# Appendix: Quenching of the $E\otimes e$ distortion by spin–orbit splitting

## Premises and conventions

A molecule of symmetry $C_{3v}$, with its threefold axis along $z$, is in an electronic state $^2E$, an orbital doublet with spin 1/2. From the real orbital components $|x\rangle$ and $|y\rangle$ we form $|\pm\rangle=(|x\rangle\pm i|y\rangle)/\sqrt2$ and define the operator $\Lambda$ by $\Lambda|\pm\rangle=\pm|\pm\rangle$. The spin $\mathbf S$ is measured in units of $\hbar$, and $S_z$ has the eigenvalues $\Sigma=\pm1/2$.

A vibration of symmetry $e$ has the coordinates $Q_x=\rho\cos\varphi$ and $Q_y=\rho\sin\varphi$, the mass $M$ and the force constant $K=M\omega^2$. We write $Q=Q_x+iQ_y=\rho e^{i\varphi}$. The symmetry operations act as follows:

- The rotation by $2\pi/3$ multiplies $|\pm\rangle$ by $e^{\mp2\pi i/3}$ and carries $\varphi$ into $\varphi+2\pi/3$.
- The reflection in the $xz$ plane exchanges $|+\rangle$ and $|-\rangle$ and reverses $\varphi$.
- Time reversal exchanges $|+\rangle$ and $|-\rangle$, conjugates coefficients and reverses the spin.

The results hold under four premises.

1. The four states of the $^2E$ term are uncoupled from all other electronic states, and the basis does not depend on $Q$ (it is diabatic).
2. The spin-free electronic Hamiltonian is $K\rho^2/2$ plus terms linear in $Q_x$ and $Q_y$. Its value at $\rho=0$ is the zero of energy.
3. The spin–orbit operator is $\mathbf h\cdot\mathbf S$, where $\mathbf h$ is a Hermitian, time-odd axial vector operator that acts on the orbital part and does not depend on $Q$.
4. The totally symmetric coordinates are fixed, and the overall rotation is left out.

## Problem 1. The electronic Hamiltonian

*Show that symmetry leaves one Jahn–Teller constant and one spin–orbit constant, and write down the Hamiltonian.*

**Solution.** The diagonal elements of the spin-free Hamiltonian are unchanged by the threefold rotation. No nonzero linear function of $Q_x$ and $Q_y$ has this property, so they contain no linear term.

The element $\langle+|H|-\rangle$ acquires the factor $e^{-4\pi i/3}=e^{2\pi i/3}$ when the displacement is rotated. Of the two linear functions $Q$ and $Q^*$, it is $Q$ that acquires this factor, so the element is $kQ$. The reflection requires $kQ^*=(kQ)^*$, so $k$ is real. We take $k>0$, which fixes the sign of the coordinates.

Because $\mathbf h$ is Hermitian and odd under time reversal, each of its components has a purely imaginary Hermitian matrix in the real basis $|x\rangle,|y\rangle$. Such a $2\times2$ matrix is a real multiple of the matrix of $\Lambda$. Hence $\mathbf h=\boldsymbol\zeta\Lambda$ with a real vector $\boldsymbol\zeta$. The operator $\Lambda$ is invariant under the threefold rotation, so $\boldsymbol\zeta$ must be invariant too, and it lies along $z$. The spin–orbit operator is therefore $\zeta\Lambda S_z$, with eigenvalues $\pm\zeta/2$.

Both interactions conserve $\Sigma$, and the $4\times4$ Hamiltonian falls into two blocks. A change of sign of $\zeta$ interchanges the blocks and leaves the energies unchanged, so we take $\zeta=2D>0$ and treat $D=0$ as a limit. In the basis $(|+\rangle,|-\rangle)$ the block with $\Sigma=+1/2$ is

$$
H_{\rm el}=\frac12K\rho^2+\begin{pmatrix}D&k\rho\,e^{i\varphi}\\ k\rho\,e^{-i\varphi}&-D\end{pmatrix}. \tag{1}
$$

The block with $\Sigma=-1/2$ follows by replacing $D$ with $-D$. The spin–orbit splitting at the symmetric geometry is $2D$.

## Problem 2. Adiabatic surfaces and states

*Diagonalise (1). Find the minimum of the lower surface for $D=0$.*

**Solution.** Define a half-gap $W$ and a mixing angle $\theta$ between $0$ and $\pi/2$ by

$$
W=\sqrt{D^2+k^2\rho^2},\qquad \cos\theta=\frac DW,\qquad \sin\theta=\frac{k\rho}{W}. \tag{2}
$$

The matrix in (1) is traceless, and its square is $W^2$ times the unit matrix. Its eigenvalues are thus $\pm W$, and the adiabatic surfaces are

$$
V_\pm(\rho)=\frac12K\rho^2\pm\sqrt{D^2+k^2\rho^2}. \tag{3}
$$

They depend on $D$ through $D^2$, so both blocks give the same surfaces, and each surface carries a Kramers doublet. Substitution into (1), with the addition theorems for $\theta-\theta/2$, confirms the normalised eigenvectors

$$
u_+=\begin{pmatrix}\cos(\theta/2)\\ e^{-i\varphi}\sin(\theta/2)\end{pmatrix},\qquad
u_-=\begin{pmatrix}-e^{i\varphi}\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}. \tag{4}
$$

For $D=0$ the surfaces are $K\rho^2/2\pm k\rho$, and they meet in a conical intersection at the origin. The lower one has a ring of minima at $\rho=k/K$, which lies below the intersection by the Jahn–Teller energy

$$
E_{\rm JT}=\frac{k^2}{2K}. \tag{5}
$$

We keep (5) as the definition of $E_{\rm JT}$ for $D>0$. The gap $2W$ is then at least $2D$ at every geometry, so the intersection is removed. The term of $V_-$ linear in $\rho$, which produced the distortion at $D=0$, is removed with it.

## Problem 3. Threshold, radius and stabilisation

*Find the condition under which $V_-$ has a minimum at $\rho>0$. Give its position and its depth below the symmetric point.*

**Solution.** Since $dW/d\rho=k^2\rho/W$ and $k^2/K=2E_{\rm JT}$,

$$
\frac{dV_-}{d\rho}=K\rho\left(1-\frac{2E_{\rm JT}}{W}\right). \tag{6}
$$

The function $W$ increases strictly and without bound from its value $D$ at the origin. Two cases follow, distinguished by the ratio

$$
\eta=\frac{D}{2E_{\rm JT}}=\frac{KD}{k^2}. \tag{7}
$$

If $\eta\ge1$, the bracket in (6) is positive for every $\rho>0$. The surface rises monotonically from its minimum at the origin, and the distortion is *quenched*.

If $\eta<1$, the bracket is negative near the origin and changes sign once, at $W=2E_{\rm JT}$. The origin is then a local maximum, surrounded by a ring of minima. A distorted minimum therefore exists if and only if

$$
2E_{\rm JT}>D. \tag{8}
$$

In terms of the full splitting the condition reads $2D<4E_{\rm JT}$.

On the ring $D^2+k^2\rho_0^2=k^4/K^2$, so that

$$
\rho_0^2=\frac{k^2}{K^2}-\frac{D^2}{k^2}=\frac{k^2}{K^2}\,(1-\eta^2). \tag{9}
$$

The elastic energy there is $K\rho_0^2/2=E_{\rm JT}(1-\eta^2)$. Subtracting $W=2E_{\rm JT}$ gives

$$
V_-(\rho_0)=-E_{\rm JT}(1+\eta^2)=-E_{\rm JT}-\frac{D^2}{4E_{\rm JT}}. \tag{10}
$$

The symmetric point is itself lowered by the spin–orbit interaction, to $V_-(0)=-D=-2\eta E_{\rm JT}$. We define the stabilisation as the energy gained by distorting from this point:

$$
E_{\rm st}=V_-(0)-V_-(\rho_0)=E_{\rm JT}(1-2\eta+\eta^2)=E_{\rm JT}\left(1-\frac{D}{2E_{\rm JT}}\right)^2. \tag{11}
$$

Equations (9)–(11) hold for $\eta\le1$. For $\eta>1$ the minimum is at the origin and $E_{\rm st}=0$.

The spin–orbit interaction thus reduces the radius by the factor $\sqrt{1-\eta^2}$ and the depth by the factor $(1-\eta)^2$. At small $\eta$ the depth changes in first order and the radius in second order. Both go continuously to zero at $\eta=1$.

## Problem 4. Curvature and electronic state at the minimum

*Find the radial force constant, the gap and the expectation value of $\Lambda$ at the minimum, on both sides of the threshold.*

**Solution.** A second differentiation, with $W^2-k^2\rho^2=D^2$, gives

$$
\frac{d^2V_-}{d\rho^2}=K-\frac{k^2D^2}{W^3}. \tag{12}
$$

At the minimum $W=k^2/K$ for $\eta<1$ and $W=D$ for $\eta\ge1$. With the radial frequency $\omega_r$ defined by equating (12) at the minimum to $M\omega_r^2$, we obtain

$$
\omega_r=\omega\sqrt{1-\eta^2}\quad(\eta<1),\qquad \omega_r=\omega\sqrt{1-\frac1\eta}\quad(\eta\ge1). \tag{13}
$$

The curvature tends to zero as the threshold is approached from either side. In the quenched case the coupling still softens the vibration, since $\omega_r<\omega$ at every finite $\eta$. The expansion about the origin,

$$
V_-=-D+\frac12K\left(1-\frac1\eta\right)\rho^2+\frac{k^4}{8D^3}\,\rho^4+\dots, \tag{14}
$$

converges for $k\rho<D$ and shows that the well is quartic at $\eta=1$.

The gap $2W$ at the minimum is $4E_{\rm JT}$ for $\eta<1$, independent of $D$, and $2D$ for $\eta\ge1$.

From (4), $\langle u_-|\Lambda|u_-\rangle=\sin^2(\theta/2)-\cos^2(\theta/2)=-\cos\theta$, and the Kramers partner has the opposite sign. On the ring $\cos\theta=D/(2E_{\rm JT})$. At the minimum, therefore,

$$
\lvert\langle\Lambda\rangle\rvert=\eta\quad(\eta<1),\qquad \lvert\langle\Lambda\rangle\rvert=1\quad(\eta\ge1). \tag{15}
$$

In the state $u_-$ the spin–orbit energy is $-D\cos\theta$ and the Jahn–Teller coupling energy is $-k\rho\sin\theta$. The first is lowest for a pure state $|+\rangle$ or $|-\rangle$, and the second for a mixture of the two with equal weights. The two interactions compete because one angle $\theta$ has to serve both.

## Problem 5. Non-adiabatic coupling and geometric phase

*Calculate the derivative coupling $\mathbf F=\langle u_+|\nabla u_-\rangle$ in the plane of the vibration. Calculate also the geometric phase $\gamma=i\oint\langle u_-|\partial_\varphi u_-\rangle\,d\varphi$ for one circuit of increasing $\varphi$ at fixed $\rho$.*

**Solution.** Differentiation of (4) gives

$$
\langle u_+|\partial_\theta u_-\rangle=-\tfrac12e^{i\varphi},\qquad
\langle u_+|\partial_\varphi u_-\rangle=-\tfrac i2e^{i\varphi}\sin\theta,\qquad
\langle u_-|\partial_\varphi u_-\rangle=i\sin^2\frac\theta2 .
$$

From $\tan\theta=k\rho/D$ we have $d\theta/d\rho=kD/W^2$. The radial and angular components of $\mathbf F$ are then

$$
F_\rho=-\frac{kD}{2W^2}\,e^{i\varphi},\qquad F_\varphi=-\frac{ik}{2W}\,e^{i\varphi},\qquad
\lvert\mathbf F\rvert^2=\frac{k^2}{4W^2}\left(1+\frac{D^2}{W^2}\right). \tag{16}
$$

For $D=0$ the magnitude is $1/(2\rho)$, which diverges at the conical intersection. For $D>0$ it decreases with $\rho$ from the finite value $k/(\sqrt2D)$ at the origin.

The third matrix element gives

$$
\gamma=-2\pi\sin^2\frac\theta2=-\pi(1-\cos\theta). \tag{17}
$$

The time-reversed state has the components $\cos(\theta/2)$ and $-e^{-i\varphi}\sin(\theta/2)$, and hence the opposite phase. On the ring of minima

$$
\gamma_0=-\pi(1-\eta). \tag{18}
$$

At $D=0$ the phase factor is $-1$, the sign change on encircling a conical intersection. The phase goes to zero as the ring contracts to the origin. Comparison with (11) shows that $E_{\rm st}/E_{\rm JT}=(\gamma_0/\pi)^2$.

## Problem 6. Several degenerate vibrations

*Let several $e$ modes, with complex coordinates $Q_i=\rho_ie^{i\varphi_i}$, force constants $K_i$ and coupling constants $k_i>0$, satisfy the premises. Show that (8) and (11) remain valid with a suitable $E_{\rm JT}$.*

**Solution.** The argument of Problem 1 applies to each mode, so the off-diagonal element of (1) becomes $X=\sum_ik_iQ_i$. With the elastic energy $U=\frac12\sum_iK_i\rho_i^2$ the lower surface is

$$
V_-=U-\sqrt{D^2+\lvert X\rvert^2}.
$$

Define

$$
E_i=\frac{k_i^2}{2K_i},\qquad E_{\rm JT}=\sum_iE_i. \tag{19}
$$

The Cauchy–Schwarz inequality gives

$$
\lvert X\rvert^2\le\left(\sum_i\frac{k_i^2}{K_i}\right)\left(\sum_iK_i\rho_i^2\right)=4E_{\rm JT}\,U,
$$

with equality when the $Q_i$ are a common complex multiple of $k_i/K_i$. The lowest value of $V_-$ at a fixed elastic energy is therefore $U-\sqrt{D^2+4E_{\rm JT}U}$.

For one mode $k^2\rho^2=4E_{\rm JT}U$, so the lower surface in (3) is this same function of $U$. The minimisation of Problem 3 carries over: the threshold is (8), the stabilisation is (11), and the minimum lies at $U=E_{\rm JT}(1-\eta^2)$, each with the sum (19). This value of $U$ fixes the modulus of the common multiple, and for $\eta<1$

$$
Q_i=\frac{k_i}{K_i}\sqrt{1-\eta^2}\;e^{i\varphi}, \tag{20}
$$

with one free angle $\varphi$. All modes are reduced by the same factor and lose their displacement at the same threshold. The half-gap at the minimum is again $2E_{\rm JT}$, so (15) holds as well.

## Problem 7. The vibronic level

*Add the nuclear kinetic energy to the one-mode Hamiltonian (1). Find the shift of the level that develops from the uncoupled ground state, and show that it persists when the distortion is quenched.*

**Solution.** Introduce the oscillator length $\ell=\sqrt{\hbar/(M\omega)}$ and the coupling energy $g=k\ell$, for which $g^2=2E_{\rm JT}\hbar\omega$. Let $a^\dagger$ and $b^\dagger$ create vibrational quanta of angular momentum $+\hbar$ and $-\hbar$. Then $Q=\ell(a^\dagger+b)$, and on the number states $|n_a,n_b\rangle$

$$
Q\,|p,p\rangle=\ell\left(\sqrt{p+1}\;|p+1,p\rangle+\sqrt p\;|p,p-1\rangle\right).
$$

The case $p=0$ shows that $\langle\rho^2\rangle=\ell^2$ in the vibrational ground state.

At $k=0$ the lowest state of the block $\Sigma=+1/2$ is $|-\rangle|0,0\rangle$, with energy $\hbar\omega-D$. The coupling connects it to a closed chain of states, which we label by the total number of quanta $n$. They are $|-\rangle|p,p\rangle$ for $n=2p$ and $|+\rangle|p+1,p\rangle$ for $n=2p+1$. In this chain the Hamiltonian is real, symmetric and tridiagonal:

$$
H_{nn}=(n+1)\hbar\omega-(-1)^nD,\qquad H_{n,n+1}=g\sqrt{\lfloor n/2\rfloor+1}. \tag{21}
$$

This matrix contains both surfaces and their non-adiabatic coupling. Write its lowest eigenvalue as $\varepsilon_0=\hbar\omega-D+\delta$. The state $n=0$ couples directly to $n=1$, which lies higher by $B=\hbar\omega+2D$. To second order in $g$ the shift is therefore

$$
\delta^{(2)}=-\frac{g^2}{B}=-\frac{2E_{\rm JT}\,\hbar\omega}{\hbar\omega+2D}. \tag{22}
$$

For any $g>0$, the variational principle applied to the first two states gives

$$
\delta\le\tfrac12\left(B-\sqrt{B^2+4g^2}\right)<0. \tag{23}
$$

The level is thus lowered on both sides of the threshold. Condition (8) decides the shape of the lower adiabatic surface, while the vibronic shift remains nonzero for $\eta\ge1$.

## Problem 8. Models of CH₃Cl⁺ and CH₃Br⁺

*Represent each methyl halide cation by a $^2E$ state at a $C_{3v}$ reference geometry that obeys the four premises. All parameters below are assumed, and the results belong to the two models, not to the real cations.*

*Assume a splitting $2D$ of 80 meV in "model Cl" and of 300 meV in "model Br". Give both models the same $e$ modes, with assumed quanta $\hbar\omega_i$ of 110, 170 and 370 meV and assumed energies $E_i$ of 15, 12 and 3 meV, in that order.*

*(a) Verify the number of $e$ modes. (b) Decide whether each model distorts, and find the displacements and the stabilisation. (c) Replace the three modes by one, with the same total $E_{\rm JT}$ and an assumed quantum $\hbar\omega$ of 130 meV, and evaluate the radial frequency, the geometric phase and the vibronic shift.*

**Solution.** (a) The Cartesian displacements of the five atoms have the character 15 for the identity. For a threefold rotation each of the two atoms on the axis contributes $1+2\cos(2\pi/3)=0$. The characters of the representation $E$ are 2, $-1$ and 0 for the identity, the rotations and the reflections, so it occurs $2\cdot15/6=5$ times. One pair is a translation and one is a rotation, which leaves three $e$ vibrations.

(b) By (19), $E_{\rm JT}$ is 30 meV in both models. By (8), the distortion is quenched once the splitting reaches $4E_{\rm JT}$, which is 120 meV.

Model Cl has $\eta$ = 0.667 and is distorted. Each of its modes has $2E_i<D$, so none would produce a distorted minimum alone: the distortion results from their sum. In units of the oscillator length $\ell_i$ of each mode, (20) becomes

$$
\frac{\rho_i}{\ell_i}=\sqrt{\frac{2E_i}{\hbar\omega_i}\,(1-\eta^2)},
$$

which gives 0.389, 0.280 and 0.0949. These displacements are 74.5 % of their values at $D=0$. By (11) the stabilisation is 3.33 meV, or 11.1 % of $E_{\rm JT}$.

Model Br has $\eta$ = 2.50, and its minimum is at the $C_{3v}$ geometry. At its splitting, a distortion would require $E_{\rm JT}$ to exceed 75 meV.

(c) By Problem 6, the reduction to one mode leaves $\eta$, $E_{\rm st}$, the gap and $\langle\Lambda\rangle$ unchanged. The remaining entries of the table follow from (9), (13), (18), (21) and (22). The shift $\delta$ comes from diagonalising (21) with 12 states, and 16 states give the same printed digits.

| Quantity | Model Cl | Model Br |
|---|---|---|
| $\eta$ | 0.667 | 2.50 |
| $E_{\rm st}$ (meV) | 3.33 | 0 |
| Gap at the minimum (meV) | 120 | 300 |
| $\lvert\langle\Lambda\rangle\rvert$ at the minimum | 0.667 | 1 |
| $\rho_0/\ell$ | 0.506 | 0 |
| $\hbar\omega_r$ (meV) | 96.9 | 101 |
| $\gamma_0/\pi$ | −0.333 | no ring |
| $\delta^{(2)}$ (meV) | −37.1 | −18.1 |
| $\delta$ (meV) | −36.0 | −18.7 |

In the one-mode model Cl the radius of the ring is smaller than the zero-point amplitude $\ell$. The vibronic level lies above the central maximum of $V_-$ by $\varepsilon_0-V_-(0)=\hbar\omega+\delta$, which is 94.0 meV. The symmetric geometry is therefore classically accessible at the energy of this level, although the minima of the surface are distorted.

In the one-mode model Br the surface has a single minimum at the symmetric geometry. The Jahn–Teller coupling reduces the radial quantum from 130 meV to 101 meV and lowers the vibronic level by 18.7 meV.

With the same vibrational parameters in both, the splitting of model Cl thus reduces the stabilisation from 30 meV to 3.33 meV, and the splitting of model Br, for which $D>2E_{\rm JT}$, quenches the distortion.

The distorted minimum becomes shallower, moves inward and disappears as the splitting grows, as the figure shows for the lower surface (3), measured from $V_-(0)$, with $E_{\rm JT}$ = 30 meV and $\hbar\omega$ = 130 meV held fixed. For $D=0$ the surface falls linearly from the origin into a well of depth $E_{\rm JT}$, whereas model Cl starts with zero slope and keeps only a shallow well at $\rho/\ell$ = 0.506. At the threshold, $2D$ = 120 meV, the bottom is flat and quartic, and in model Br the surface rises quadratically from the symmetric geometry.

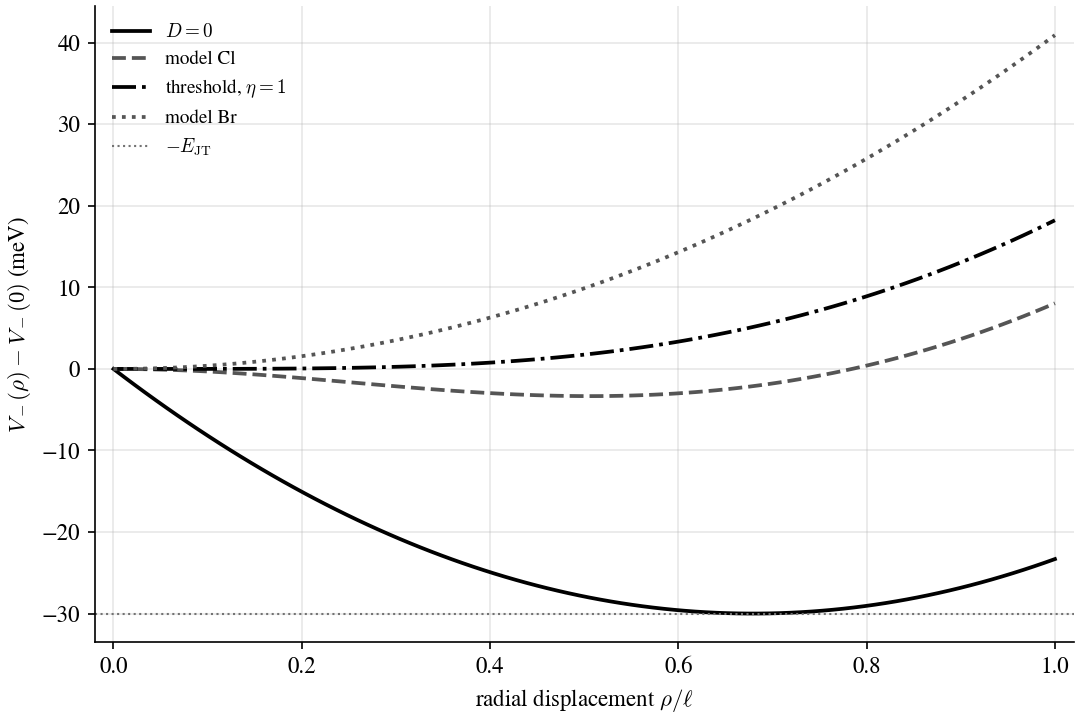

